Notes on "s_f well below S_i" in dynamic fatigue

I want to know what the dynamic-fatigue relation loses when the fracture stress s_f is not far below the inert strength S_i. My case is a ring-on-ring test of a model glass interposer in air.

Premises. One surface flaw of depth a lies inside the inner ring, on the tensile face, with its plane normal to that face. The stress there is equibiaxial, so the flaw sees the same opening stress σ whatever its in-plane direction. I take σ = r t from zero load, with r constant, and K = Y σ √a with Y constant. The crack grows as da/dt = A K^n for all K up to K_c, with n > 2 and with A and n fixed by constant temperature and humidity. Fracture occurs at K = K_c. The inert strength is the fracture stress without prior growth, S_i = K_c/(Y √a_i), where a_i is the initial depth.

Where the assumption enters

I separate the growth law and integrate to fracture, at depth a_f:

∫ a^(−n/2) da (from a_i to a_f) = A Y^n s_f^(n+1)/[(n+1) r].

The left side is [2/(n−2)] [a_i^(1−n/2) − a_f^(1−n/2)]. Since √a_i = K_c/(Y S_i) and √a_f = K_c/(Y s_f), this becomes

s_f^(n+1) = B (n+1) r [S_i^(n−2) − s_f^(n−2)], B = 2/[(n−2) A Y² K_c^(n−2)].

Dropping s_f^(n−2) gives the usual relation, whose solution I call s_0:

s_0^(n+1) = B (n+1) S_i^(n−2) r.

Its log-log slope is 1/(n+1). The dropped term is the a_f term, so the assumption amounts to letting the crack grow to infinite depth. What must be small is (s_f/S_i)^(n−2), not s_f/S_i itself.

First correction

With x = s_f/S_i and x_0 = s_0/S_i, the full relation reads

x^(n+1) = x_0^(n+1) [1 − x^(n−2)].

I put x = x_0 (1 + δ) and keep first order in δ and x_0^(n−2). This gives (n+1) δ = −x_0^(n−2), or

s_f ≈ s_0 {1 − (s_0/S_i)^(n−2)/(n+1)}.

The true fracture stress lies below the power law. For the slope I differentiate the logarithm of the full relation at fixed S_i and B. With w = x^(n−2),

d ln s_f/d ln r = (1 − w)/(n + 1 − 3w) ≈ [1/(n+1)] [1 − (n−2) w/(n+1)].

To first order, the relative error in the slope is therefore n−2 times the relative error in the strength. If I read an exponent n_loc from the local slope as 1/slope − 1, I get

n_loc = n + (n−2) w/(1−w),

which exceeds the true n.

Size in the interposer test

All material parameters here are assumed: n = 18, Y = 1.25, K_c = 0.75 MPa·√m, S_i = 150 MPa and a crack speed v_c = A K_c^n = 10 mm/s at K_c. The results belong to this model. In terms of v_c,

B = 2 K_c²/[(n−2) v_c Y²] = 4.50 MPa²·s.

I solve the full relation numerically at three chosen stressing rates:

r = 10 MPa/s: s_0 = 97.01 MPa, s_f = 97.00 MPa, strength lowered by 0.0049 %, n_loc = 18.01.

r = 100 MPa/s: s_0 = 109.51 MPa, s_f = 109.47 MPa, strength lowered by 0.034 %, n_loc = 18.10.

r = 1000 MPa/s: s_0 = 123.62 MPa, s_f = 123.33 MPa, strength lowered by 0.23 %, n_loc = 18.73.

At the fastest rate the first-order formula gives a lowering of 0.24 %, although s_f/S_i is already 0.82. A straight line through the slowest and fastest points returns n = 18.18 instead of 18. The bias comes from the bend in the curve, since these points contain no scatter.

A limit on the rate

I can also ask at which rate the power law overstates the strength enough for s_f to lie a fraction ε below s_0. Then x = (1−ε) x_0, and the full relation gives 1 − x^(n−2) = (1−ε)^(n+1). Hence

x = [1 − (1−ε)^(n+1)]^(1/(n−2)),

r = {S_i³/[B (n+1)]} [x/(1−ε)]^(n+1).

For ε = 1 % this gives x = 0.896 and r = 5980 MPa/s. My three rates lie below that limit, so in this model the assumption costs less than 1 % in strength at each of them. The fitted exponent needs its own check, through n_loc.

How does the fracture stress leave the power law as the stressing rate rises? The plot shows s_f from the full relation and s_0 against r, with n = 18, Y = 1.25, K_c = 0.75 MPa·√m, S_i = 150 MPa and v_c = 10 mm/s held fixed. The two nearly coincide at my three rates, but beyond the marked 1 % limit s_f bends over towards S_i, while s_0 runs straight on and crosses it.

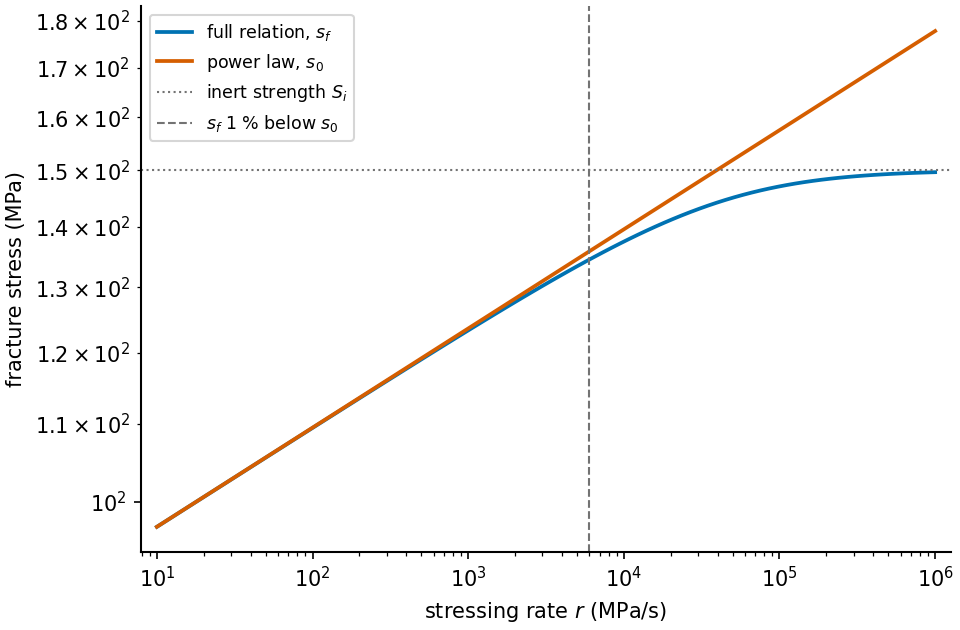

